\section*{Layer-spin couplings of carbon from polytype energies}

\textbf{Problem.} Diamond (3C), lonsdaleite (2H) and the other carbon polytypes are stacks of bilayers in positions A, B, C. Set $s_i=+1$ if the step from bilayer $i$ to $i+1$ follows A$\to$B$\to$C$\to$A, and $s_i=-1$ otherwise. Take the energy per bilayer and in-plane primitive cell (two atoms) to be
\begin{equation}
E=E_0-\sum_{n=1}^{3}J_n c_n,\qquad c_n=\langle s_i s_{i+n}\rangle ,
\end{equation}
where the average runs over $i$, and $E_0$ and $J_n$ are independent of stacking. The following total-energy differences $\Delta_X=E_X-E_{3C}$ are made up for this exercise:
\begin{center}
\begin{tabular}{lcccc}
$X$ & 2H & 4H & 6H & 15R\\ \hline
$\Delta_X$ (meV) & 50.6 & 18.6 & 11.8 & 14.8
\end{tabular}
\end{center}
Each total energy, including that of 3C, has an independent error of zero mean and standard deviation $\sigma=0.3$ meV, rounding included.

(a) Infer the $J_n$ from 2H, 4H and 6H. (b) Derive their errors. (c) Test the model against 15R. (d) Predict the intrinsic stacking-fault energy of 3C.

\subsection*{Solution}

\textbf{(a)} Averaging over one spin period gives
\begin{center}
\begin{tabular}{llccc}
 & period & $c_1$ & $c_2$ & $c_3$\\ \hline
3C & $+$ & $1$ & $1$ & $1$\\
2H & ${+}{-}$ & $-1$ & $1$ & $-1$\\
4H & ${+}{+}{-}{-}$ & $0$ & $-1$ & $0$\\
6H & ${+}{+}{+}{-}{-}{-}$ & $1/3$ & $-1/3$ & $-1$\\
15R & ${+}{+}{+}{-}{-}$ & $1/5$ & $-3/5$ & $-3/5$
\end{tabular}
\end{center}
Since $\Delta_X=\sum_nJ_n(1-c_n)$,
\begin{equation}
\begin{aligned}
\Delta_{2H}&=2J_1+2J_3,\\
\Delta_{4H}&=J_1+2J_2+J_3,\\
\Delta_{6H}&=\tfrac23J_1+\tfrac43J_2+2J_3 .
\end{aligned}
\end{equation}
The combinations $\Delta_{4H}-\frac12\Delta_{2H}=2J_2$ and $\Delta_{6H}-\frac23\Delta_{4H}=\frac43J_3$, with $J_1=\frac12\Delta_{2H}-J_3$, give
\begin{equation}
\begin{pmatrix}J_1\\J_2\\J_3\end{pmatrix}
=B\begin{pmatrix}\Delta_{2H}\\\Delta_{4H}\\\Delta_{6H}\end{pmatrix},\qquad
B=\frac14\begin{pmatrix}2&2&-3\\-1&2&0\\0&-2&3\end{pmatrix}.
\end{equation}
Thus $J_1=25.75$ meV, $J_2=-3.35$ meV and $J_3=-0.45$ meV.

\textbf{(b)} All differences share the error of $E_{3C}$, so their covariance matrix is $V_{XY}=\sigma^2(1+\delta_{XY})$. The inversion is linear, $\delta J=B\,\delta\Delta$, and the couplings have the covariance matrix
\begin{equation}
C=BVB^{T}=\frac{\sigma^2}{16}
\begin{pmatrix}18&3&-12\\3&6&-3\\-12&-3&14\end{pmatrix}.
\end{equation}
The square roots of the diagonal entries are the standard deviations: 0.32, 0.18 and 0.28 meV. Hence $J_1>0$ and $J_2<0$ are each resolved by more than ten standard deviations, whereas $J_3$ lies within two of zero. The errors of $J_1$ and $J_3$ have the correlation coefficient $C_{13}/\sqrt{C_{11}C_{33}}=-0.76$. Their sum, fixed by the lonsdaleite--diamond difference, has the smaller error $\sigma/\sqrt2$.

\textbf{(c)} The model predicts
\begin{equation}
\Delta_{15R}=\tfrac45J_1+\tfrac85J_2+\tfrac85J_3
=\tfrac25\Delta_{4H}+\tfrac35\Delta_{6H}=14.52\ \mathrm{meV}.
\end{equation}
In the residual $r=E_{15R}-\frac25E_{4H}-\frac35E_{6H}$ the reference energy cancels, so its variance is $(1+\frac4{25}+\frac9{25})\sigma^2$. The data give $r=(0.28\pm0.37)$ meV, consistent with zero within one standard deviation.

The energy difference $\Delta_X$ is plotted against the hexagonality $h=(1-c_1)/2$, the fraction of neighbouring spins that are opposite. With $J_1$ alone, all polytypes would lie on the line $h\,\Delta_{2H}$, but 6H, 15R and 4H fall below it, mainly because $J_2<0$. The three-coupling model places 15R, at $h=2/5$, on the segment joining 6H ($h=1/3$) and 4H ($h=1/2$), and the given value lies only 0.28 meV above that segment.

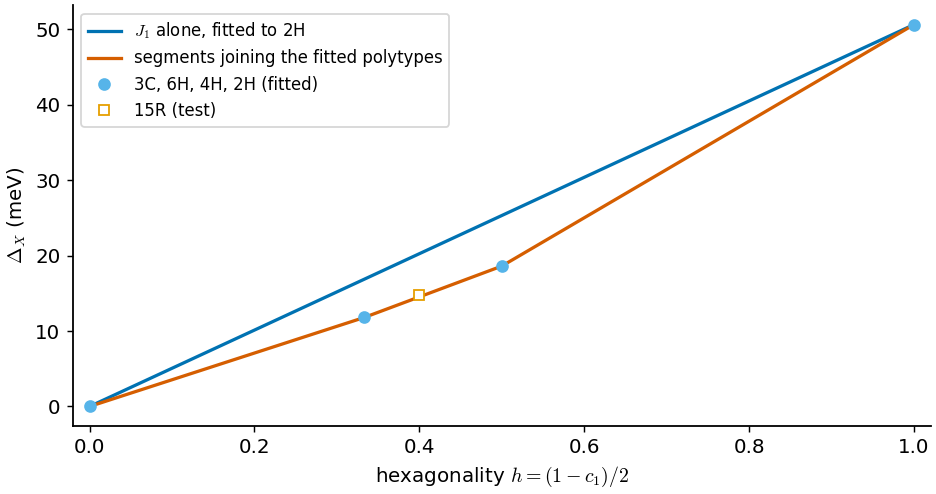

\textbf{(d)} The intrinsic fault $\ldots$ABCBCA$\ldots$ reverses one spin of 3C. For each $n$, two products $s_is_{i+n}$ change sign, each adding $2J_n$. The energy per in-plane cell is therefore
\begin{equation}
\varepsilon=4(J_1+J_2+J_3)=\Delta_{2H}+2\Delta_{4H},\qquad
\sigma_\varepsilon^2=16\sum_{m,n}C_{mn}=14\sigma^2 .
\end{equation}
Dropping the off-diagonal covariances would overstate this variance as $38\sigma^2$. Numerically, $\varepsilon=(87.8\pm1.1)$ meV. With an assumed in-plane lattice constant $a=0.25$ nm, taken as error-free, the model's fault energy per area is
\begin{equation}
\gamma=\frac{2\varepsilon}{\sqrt3\,a^2}
=(260\pm3)\ \mathrm{mJ/m^2}.
\end{equation}